**Question.** In a model of a deposition plasma, an atom with one electron in a $p$ shell recedes from a closed-shell partner. At separation $R_\times$ its Σ level (orbital along the axis) crosses its Π level (orbital in the collision plane). The out-of-plane orbital is uncoupled by reflection symmetry. Starting in Σ, find the transition amplitude to Π and compare it with the general law for small $\varepsilon$ in $i\varepsilon\dot\psi=H\psi$.

Assumed parameters: speed $v=$ 5000 m/s on a straight path, impact parameter $b=$ 2 Å, $R_\times=$ 4 Å, slope $F=d(E_\Sigma-E_\Pi)/dR=$ 0.2 eV/Å. For the numbers, $\varepsilon=\hbar$.

**(a) Model [3 marks]**

The axis turns at $\omega=vb/R_\times^2$ and the gap is $E_\Sigma-E_\Pi=\alpha t$, with $\alpha=Fv\sqrt{1-b^2/R_\times^2}>0$. Both rates are held constant for all $t$, and the mean energy is set to zero. In the fixed basis $(p_z,p_x)$,

$$|\Sigma\rangle=(\cos\omega t,\ \sin\omega t),\qquad |\Pi\rangle=(\sin\omega t,\ -\cos\omega t).$$

Hence $v\cdot d=\langle\Pi|\dot\Sigma\rangle=-\omega$. With $\tau=\sqrt{\varepsilon/\alpha}$, $s=t/\tau$ and $\eta=\omega\tau$, the amplitudes obey

$$c_1'=-\tfrac{is}{2}c_1-\eta c_2,\qquad c_2'=\eta c_1+\tfrac{is}{2}c_2 .$$

**(b) Closed solution [5 marks]**

Eliminating $c_2$ gives $c_1''=-(\tfrac i2+\eta^2+\tfrac{s^2}{4})c_1$. With Kummer's function $M$, its even and odd solutions are

$$A=e^{-is^2/4}M\!\left(\tfrac{i\eta^2}{2},\tfrac12,\tfrac{is^2}{2}\right),\qquad B=\eta s\,e^{-is^2/4}M\!\left(\tfrac12+\tfrac{i\eta^2}{2},\tfrac32,\tfrac{is^2}{2}\right).$$

The evolution is unitary with determinant 1, so

$$U(s,0)=\begin{pmatrix}A&-B\\B^*&A^*\end{pmatrix},\qquad |A|^2+|B|^2=1 .$$

Since $A$ is even and $B$ odd, $U(s,-s)=U(s,0)\,U(-s,0)^\dagger$ has the Σ survival amplitude $|A|^2-|B|^2$. The large-argument form of $M$ gives

$$|A|^2\to\frac{\pi e^{-\pi\eta^2/2}}{|\Gamma(\frac12-\frac{i\eta^2}{2})|^2}=\frac{1+e^{-\pi\eta^2}}{2}.$$

The survival amplitude is therefore $e^{-\pi\eta^2}$, and

$$\boxed{|c_2(\infty)|=\sqrt{1-e^{-2\pi\eta^2}}}$$

**(c) General law [4 marks]**

Remove the dynamical phases by $c_{1,2}=b_{1,2}\,e^{\mp i\alpha t^2/4\varepsilon}$. To first order in $\omega$, with $b_1=1$,

$$b_2=\omega\int_{-\infty}^{\infty}e^{-i\alpha t^2/2\varepsilon}dt=\omega\sqrt{\frac{2\pi\varepsilon}{\alpha}}\;e^{-i\pi/4}.$$

This is the stationary-phase law $|v\cdot d|\sqrt{2\pi\varepsilon/|v\cdot\nabla(E_\Sigma-E_\Pi)|}$. For $\alpha<0$ the phase is $+\pi/4$; reversing the sign of $|\Pi\rangle$ adds $\pi$. Integration by parts bounds the part of the integral from $|t|>S\tau$ by $4\tau/S$, so the amplitude builds up in a time of order $\tau\propto\sqrt\varepsilon$.

The boxed result tends to $\eta\sqrt{2\pi}$ as $\eta\to0$, which is the same law. Because $1-e^{-y}<y$ for $y>0$, the law lies above the closed result at every $\eta>0$.

How large may $\eta$ become before the general law fails? The plot shows both amplitudes against $\eta$, the only parameter they depend on, with a vertical line at $\eta=$ 0.0545 for the assumed parameters. The curves nearly coincide there, but they separate as $\eta$ grows: the closed result levels off towards 1, while the law keeps rising and passes 1, the largest possible amplitude, at $\eta=1/\sqrt{2\pi}\approx$ 0.399.

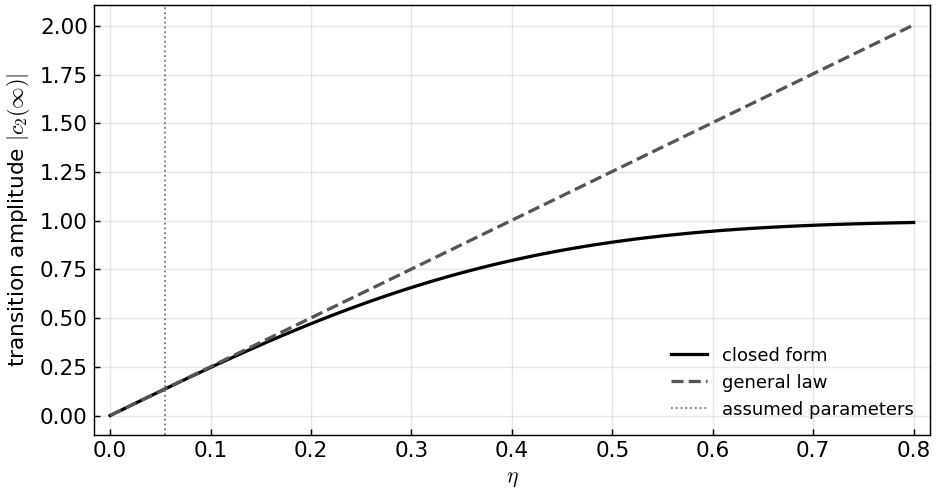

**(d) Numbers [3 marks]**

| Quantity | Value |
|---|---|
| $\omega$ | 6.25 ps⁻¹ |
| $\tau$ | 8.72 fs |
| $\eta$ | 0.0545 |
| amplitude, closed form | 0.1359 |
| amplitude, general law | 0.1366 |
| excess of the law | 0.47 % |

**(e) Constant coupling [2 marks]**

If the axis does not turn but a constant matrix element $W$ couples the levels, a constant phase of $|\Pi\rangle$ brings the equations to the form in (a) with $\eta=|W|/\sqrt{\varepsilon\alpha}$. Thus $|W|$ replaces $\varepsilon|v\cdot d|$, and for $|W|\ll\sqrt{\varepsilon\alpha}$ the amplitude is $|W|\sqrt{2\pi/(\varepsilon\alpha)}$. The rotation above has the same effect on the transition probability as $|W|=\hbar\omega=$ 4.11 meV.